Dear colleague,

The synergy of your amorphous carbon etch, with oxygen as the modification step and argon ions as the removal step, combines three measured losses whose errors enter with unequal weights. This letter derives those weights and the condition under which the two control experiments set the error.

Let G be the etch per cycle (EPC) of the complete cycle, a the loss per cycle with oxygen alone, and b the loss per cycle with argon ions alone. All three are thicknesses removed per cycle, counted positive for removal. The controls use the same oxygen dose and the same ion dose per cycle as the complete cycle. The synergy is the fraction

S = 1 − (a + b)/G,   (1)

so that S = 1 when neither step removes material by itself. The result to be derived is

var(S) = [var(a) + var(b) + (1 − S)² var(G)]/G².   (2)

The premises are these. The symbols a, b, G and S denote true values, with G > 0. The measured losses are a + x, b + y and G + z, where the errors x, y and z have zero mean, finite variances and mutual independence; three separate runs on three separate films are assumed to provide this. There is also a number η < 1 with |z| ≤ ηG, which keeps the measured EPC away from zero. In (2), var(a) means the variance of x, and likewise for b and G, while var(S) is the variance of the measured synergy to leading order in the errors.

First, the deviation without approximation. The measured synergy is

S′ = 1 − (a + b + x + y)/(G + z).

Definition (1) gives a + b = (1 − S)G. Subtracting S from S′ and using this relation,

S′ − S = (1 − S) − [(1 − S)G + x + y]/(G + z)
       = [(1 − S)(G + z) − (1 − S)G − x − y]/(G + z)
       = [(1 − S)z − x − y]/(G + z).   (3)

An overestimated control loss lowers the synergy with full weight. An overestimated EPC raises it with weight 1 − S, the fraction of the etch that the controls account for.

Second, the variance. Call the numerator of (3) L = (1 − S)z − x − y. Its mean is zero, and its square is

L² = x² + y² + (1 − S)²z² + 2xy − 2(1 − S)xz − 2(1 − S)yz.

Independence turns the mean of each cross product into a product of means, which is zero. Hence, with ⟨ ⟩ for the mean,

⟨L²⟩ = var(a) + var(b) + (1 − S)² var(G).   (4)

The denominator of (3) obeys 1/(G + z) = (1/G)[1 − z/(G + z)]. The second term in the bracket multiplies L by a further power of the errors, so to first order S′ − S = L/G. This has zero mean and variance ⟨L²⟩/G², which is (2).

The cost of that replacement can be bounded. Since G(1 − η) ≤ G + z ≤ G(1 + η), squaring (3) and averaging gives

V/(1 + η)² ≤ ⟨(S′ − S)²⟩ ≤ V/(1 − η)²,   (5)

where V is the right side of (2). To evaluate V you insert measured values for a, b, G and S. This changes the coefficients in V by terms of first order, and V itself by terms of third order, so the leading order stands.

One kind of error must be kept out of (2). Suppose the thickness gauge has a scale error ε common to all three runs. Then x = εa, y = εb and z = εG, and the numerator of (3) becomes ε[(1 − S)G − a − b] = 0. A common scale error cancels in the synergy, so the variances in (2) should contain the independent errors alone.

Third, the question of which experiment sets the error. The ratio of the EPC contribution to that of the controls is

ρ = (1 − S)² var(G)/[var(a) + var(b)].   (6)

For S ≤ 1 and nonzero variances, the controls contribute more than the EPC precisely when

1 − S < √{[var(a) + var(b)]/var(G)}.   (7)

If the variances stay fixed while S approaches 1, condition (7) is eventually met. If the control variances shrink together with a and b, it need not be. A model of the measurement separates the two cases.

Let each loss per cycle come from one thickness reading before and one after a run of N cycles, with independent reading errors of standard deviation σ. The difference of the two readings has variance 2σ², and division by N gives the variance 2σ²/N² per cycle. Let the process also vary from run to run: the loss per cycle is constant within a run, but differs from its mean by a relative amount of standard deviation r, independently for each run and independently of the readings. The two variances add:

var(a) = u_a² + r²a²,   u_a² = 2σ²/N_a²,   (8)

and the same holds for b and G with their own cycle numbers. Inserting (8) into (2), with (1 − S)G = a + b, gives

var(S) = [u_a² + u_b² + (1 − S)²u_G² + r²(a² + b² + (a + b)²)]/G²,   (9)

and inserting it into (6) gives

ρ = (1 − S)²(u_G² + r²G²)/[u_a² + u_b² + r²(a² + b²)].   (10)

Take a and b non-negative and let both go to zero at fixed G, σ, r and cycle numbers, with σ > 0. The denominator of (10) never falls below u_a² + u_b², while the numerator vanishes as (1 − S)². Therefore ρ → 0 and

√var(S) → √(u_a² + u_b²)/G.   (11)

In this limit the error of the synergy is set by the errors of the two controls. The uncertainty of the EPC drops out, while its value remains as the scale in the denominator.

Now take the opposite case, in which reading errors are absent and r > 0. Then (10) reduces to

ρ = (a + b)²/(a² + b²).   (12)

For non-negative a and b that are not both zero, (a + b)² is at least a² + b², because 2ab ≥ 0. It is at most 2(a² + b²), because 2(a² + b²) − (a + b)² = (a − b)² ≥ 0. So ρ lies between 1 and 2, and the EPC supplies between one half and two thirds of the variance, however close S is to 1. The dominance of the controls near ideal synergy thus rests on an error floor in the controls that does not shrink with the losses themselves.

Finally, an illustration for your setting, with made-up readings for a model amorphous carbon film. Each of the three runs has 50 cycles. The complete cycle removes 25 nm in total, oxygen alone 2 nm, and argon ions alone 1 nm. The reading error is assumed to be σ = 0.1 nm, and the run-to-run variation is assumed to be r = 3 %. The results below are those of this model.

Division by the number of cycles gives

G = 0.500 nm, a = 0.0400 nm, b = 0.0200 nm,

and from (1), S = 0.880. The standard errors from (8) are

EPC: 0.0153 nm,
oxygen alone: 0.00307 nm,
argon ions alone: 0.00289 nm.

The oxygen-only loss exceeds three times its standard error, which is the sense in which it is measurable here. Leaving it out of (1) would raise the synergy by a/G = 0.080, more than three times the standard error of S found below.

The EPC has the largest of the three standard errors, but in (2) it carries the weight 1 − S = 0.120. Its weighted error is 0.00183 nm, smaller than that of either control. The sum (2) gives

√var(S) = 0.00920,

of which the EPC supplies 15.9 % of the variance and the controls the rest. Condition (7) is met, since its right side is 0.276.

The ratio ρ of the EPC contribution to that of the controls is plotted against 1 − S for three values of σ, with G = 0.500 nm, r = 3 %, 50 cycles in each run and a = 2b held fixed. With a reading error, ρ falls towards zero as S approaches 1, and a smaller σ moves the crossing of ρ = 1 closer to ideal synergy. Without reading errors, ρ stays at 1.80 and the controls never dominate.

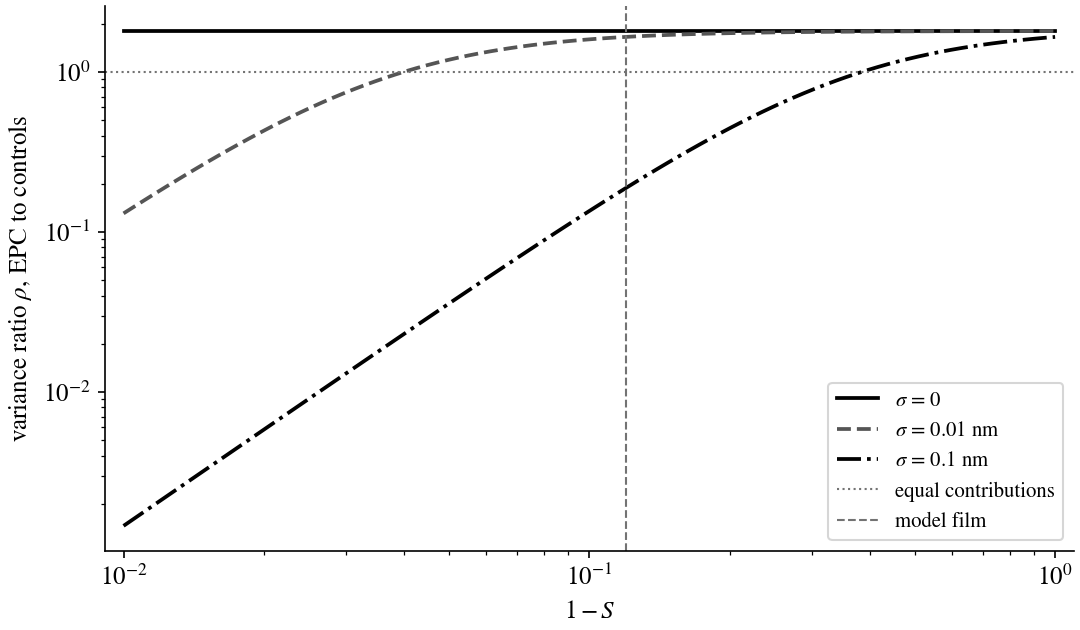

The linear step can be checked on the same numbers. Assume that the EPC error is uniformly distributed with the variance already found. Then η = √3 √var(G)/G = 0.0529, and averaging the square of (3) with its full denominator gives a root-mean-square error of 0.00921, inside the bounds (5).

The formula also tells you where to spend further cycles. Keep the losses per cycle, σ and r unchanged. Doubling the number of cycles in both controls lowers the standard error of S to 0.00605. Doubling it in the complete-cycle run instead gives 0.00918. With ever more cycles in all three runs, the reading terms in (9) vanish and the standard error tends to r√[a² + b² + (a + b)²]/G = 0.00449; going below that value at the same losses and EPC requires a smaller run-to-run variation, or an average over repeated independent runs.